# How a one-site methane model responds when its repulsion is made steeper

Treat each methane molecule in a process gas as one spherical site at its centre. Two such sites at distance $r$ interact through the exp-6 energy

$$E(\rho)=\frac{\varepsilon}{z-6}\left[6\,e^{z(1-\rho)}-z\,\rho^{-6}\right],\qquad \rho=\frac{r}{R_m},\quad z>7 .$$

Here $\varepsilon>0$ is the well depth, $R_m$ the distance of the minimum and $z$ the dimensionless steepness. The energy is zero at infinite separation. The model uses an assumed depth of 13 meV and an assumed $R_m$ of 4.2 Å, so the energies and lengths below belong to this model.

**The question.** Start from $z=12$. If the steepness, the size of the site or the quantity held fixed is changed, which way do the following four quantities move, and by how much?

- the curvature $k=d^2E/dr^2$ at the minimum
- the tail coefficient $C_6$, defined by $E\to -C_6/r^6$ at large $r$
- the distance $r_t=\rho_tR_m$ of the inner maximum
- the energy $E_t$ at that maximum

## The result to reason from

**Curvature.** The first derivative is

$$\frac{dE}{d\rho}=\frac{6z\,\varepsilon}{z-6}\left[\rho^{-7}-e^{z(1-\rho)}\right].$$

It vanishes at $\rho=1$, where $E=-\varepsilon$. Differentiating again and setting $\rho=1$ gives

$$k=\frac{6z(z-7)}{z-6}\,\frac{\varepsilon}{R_m^2}.$$

This is positive for $z>7$, so $\rho=1$ is a minimum.

**Tail.** At large $\rho$ the exponential vanishes faster than $\rho^{-6}$, which leaves

$$C_6=\frac{z}{z-6}\,\varepsilon R_m^6 .$$

**Comparison with Lennard-Jones.** The 12-6 form with the same depth and minimum is $\varepsilon(\rho^{-12}-2\rho^{-6})$. Its curvature is $(156-84)\,\varepsilon/R_m^2=72\,\varepsilon/R_m^2$, and its tail coefficient is $2\varepsilon R_m^6$.

- Equal tails require $z/(z-6)=2$, so $z=12$.
- Equal curvatures require $z^2-19z+72=0$. The root above 7 is $z_k=(19+\sqrt{73})/2=$ 13.772. The other root lies below 6, where the $\rho^{-6}$ term becomes repulsive, so it is outside the model.

**Inner maximum.** The bracket in $dE/d\rho$ also vanishes when

$$f(\rho)=z(1-\rho)+7\ln\rho=0 .$$

The function $f$ tends to $-\infty$ as $\rho\to0$, rises to a peak at $\rho=7/z<1$, and then falls through zero at $\rho=1$. It therefore has one further root, $\rho_t<7/z$. The energy slope has the sign of $-f$, so $E$ rises up to $\rho_t$ and falls from there to the minimum. The root is a maximum. Inside it the energy runs to $-\infty$, because the exponential stays finite while $-z\rho^{-6}$ does not. In terms of the principal branch $W_0$ of the Lambert function,

$$\rho_t=-\frac7z\,W_0\!\left(-\frac z7e^{-z/7}\right).$$

At this point $e^{z(1-\rho_t)}=\rho_t^{-7}$, which gives the height

$$E_t=\varepsilon\,\frac{6-z\rho_t}{(z-6)\,\rho_t^{7}} .$$

**Starting values.** At $z=12$ the model has

- $k=$ 0.708 N/m
- $C_6=$ 143 eV Å$^6$
- $r_t=$ 1.27 Å, with $\rho_t=$ 0.302
- $E_t=$ 22.2 eV

## Sensitivities to the steepness

Hold $\varepsilon$ and $R_m$ fixed. Logarithmic derivatives of the first two formulas give

$$\frac{d\ln k}{dz}=\frac1z+\frac1{(z-6)(z-7)}>0,\qquad \frac{d\ln C_6}{dz}=-\frac{6}{z(z-6)}<0 .$$

Differentiating $f(\rho_t)=0$ with respect to $z$ gives

$$\frac{d\rho_t}{dz}=-\frac{\rho_t(1-\rho_t)}{7-z\rho_t}<0 ,$$

where the denominator is positive because $\rho_t<7/z$.

For the height, $\partial E/\partial\rho=0$ at the maximum, so the shift of $\rho_t$ makes no first-order contribution. The derivative at fixed $\rho$ suffices. After $e^{z(1-\rho_t)}=\rho_t^{-7}$ is inserted, it becomes

$$\frac{dE_t}{dz}=\frac{6\varepsilon(z-7)(1-\rho_t)}{(z-6)^2\rho_t^{7}}>0 .$$

Where $E_t>0$, division by $E_t$ gives

$$\frac{d\ln E_t}{dz}=\frac{6(z-7)(1-\rho_t)}{(z-6)(6-z\rho_t)} .$$

## Change 1: raise $z$ by 0.5, with depth and minimum fixed

**Reasoning.** A steeper repulsion stiffens the well, so $k$ rises. The factor $z/(z-6)$ falls towards 1, so the tail weakens. At the old $\rho_t$, a larger $z$ makes $f$ positive. That point now lies between the two roots, so the new maximum is further in. The sensitivities at $z=12$ predict these first-order changes:

- $k$ up by 5.83 %
- $C_6$ down by 4.17 %
- $r_t$ down by 10.3 %
- $E_t$ multiplied by 2.09, from the exponential of the logarithmic change

**Calculation.** The full formulas at $z=$ 12.5 give

- $k$ up by 5.77 %
- $C_6$ down by 3.85 %
- $r_t$ down by 9.73 %
- $E_t$ multiplied by 2.06

The signs agree. In relative terms, the height of the inner maximum responds far more strongly than the curvature.

## Change 2: move from the tail match to the curvature match

**Reasoning.** At $z=12$ the curvature is $60\,\varepsilon/R_m^2$, below the Lennard-Jones value of $72\,\varepsilon/R_m^2$. Since $k$ grows with $z$, matching it requires a larger $z$, and $k$ must rise by the factor $72/60=6/5$. The tail then falls below its matched value. The matching condition $z_k(z_k-7)=12(z_k-6)$ gives the size of this loss directly:

$$\frac{C_6(z_k)}{2\varepsilon R_m^6}=\frac{6}{z_k-7}.$$

**Calculation.** At $z_k$ the tail coefficient is 11.4 % below the Lennard-Jones value. The maximum moves in to 0.892 Å, and its height grows by a factor of 11.9. With $\varepsilon$ and $R_m$ shared, one value of $z$ cannot match both curvature and tail, because the two conditions have different roots.

## Change 3: raise $z$ by 0.5, with $C_6$ and $R_m$ fixed

**Reasoning.** Now the depth must adjust. Solving the tail formula for it gives

$$\varepsilon=\frac{C_6}{R_m^6}\,\frac{z-6}{z},$$

which rises with $z$. Inserting this into the curvature gives

$$k=\frac{6(z-7)\,C_6}{R_m^8}.$$

The curvature is now linear in $z$. It must rise by more than in change 1, because the deeper well adds to the steeper wall. The position $\rho_t$ depends on $z$ alone, so it shifts exactly as in change 1.

**Calculation.** The depth rises by 4 % and the curvature by 10 %, compared with 5.77 % at fixed depth. The height $E_t$ is multiplied by 2.15. A stated response to $z$ is therefore incomplete until the fixed quantities are named.

## Change 4: enlarge $R_m$ by 2 %, with $\varepsilon$ and $z$ fixed

**Reasoning.** The curve is stretched along $r$ and its energies stay the same. Hence $k\propto R_m^{-2}$ falls, $C_6\propto R_m^6$ rises, $r_t\propto R_m$ moves out and $E_t$ does not change. For a small stretch, the relative change in $C_6$ is three times that in $k$, with the opposite sign.

**Calculation.** The curvature falls by 3.88 %, the tail coefficient rises by 12.6 %, and $r_t$ increases by 2 %.

## Change 5: soften the repulsion to $z=$ 9 in a hot gas

**Reasoning.** All signs of change 1 reverse: $k$ falls, $C_6$ rises, the maximum moves out and its height drops. Extending the logarithmic slope from $z=12$ predicts that $E_t$ is multiplied by 0.0121. The step is large, so the full formula must decide the size.

**Calculation.** The height is multiplied by 0.00526, so the extrapolated slope understates the drop. The maximum now lies at 2.48 Å with a height of 117 meV.

To see what this does in a simulation, consider classical head-on approaches along one line at a gas temperature of 700 K. Let $u$ be the relative speed at large separation, $\mu$ the reduced mass and $K=\mu u^2/2$. For a Maxwell distribution, the approaching flux is weighted by $u\,e^{-\mu u^2/(2k_BT)}du$, which is proportional to $e^{-K/(k_BT)}dK$. A pair crosses the maximum if $K>E_t$, so for $E_t>0$ the crossing fraction is

$$P=e^{-E_t/(k_BT)} .$$

At $z=$ 9 the ratio $E_t/(k_BT)$ is 1.93, and $P=$ 0.145. At $z=12$ the ratio is 368. Softening the repulsion has thus opened a thermal route into the region where the model energy falls without bound.

The inner maximum drops towards the thermal energy as the repulsion softens, and it falls increasingly below the straight line that extends the logarithmic slope from $z=12$. Plotted is $E_t$ on a logarithmic scale against $z$, with the depth fixed at 13 meV and $k_BT$ marked for 700 K.

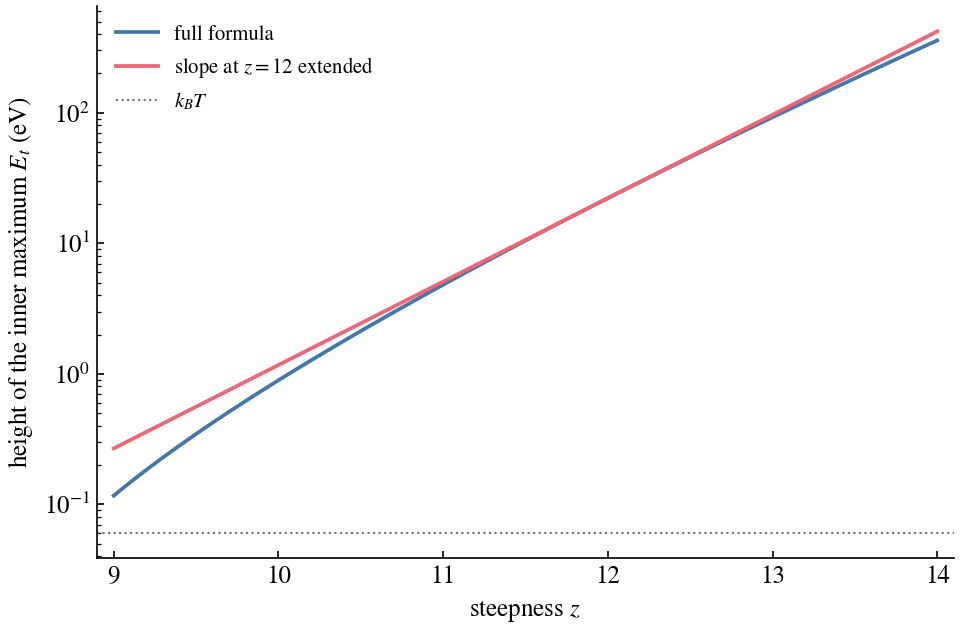

## The five responses together

Each entry is the new value divided by the value at $z=12$.

| Change | $k$ | $C_6$ | $r_t$ | $E_t$ |
|---|---|---|---|---|
| 1. $z$ up by 0.5, fixed $\varepsilon$, $R_m$ | 1.06 | 0.962 | 0.903 | 2.06 |
| 2. $z$ to $z_k$, fixed $\varepsilon$, $R_m$ | 1.20 | 0.886 | 0.702 | 11.9 |
| 3. $z$ up by 0.5, fixed $C_6$, $R_m$ | 1.10 | 1 | 0.903 | 2.15 |
| 4. $R_m$ up by 2 %, fixed $\varepsilon$, $z$ | 0.961 | 1.13 | 1.02 | 1 |
| 5. $z$ down to 9, fixed $\varepsilon$, $R_m$ | 0.600 | 1.50 | 1.95 | 0.00526 |

At fixed depth and minimum, raising $z$ stiffens the well, weakens the tail, and moves the inner maximum inward and upward.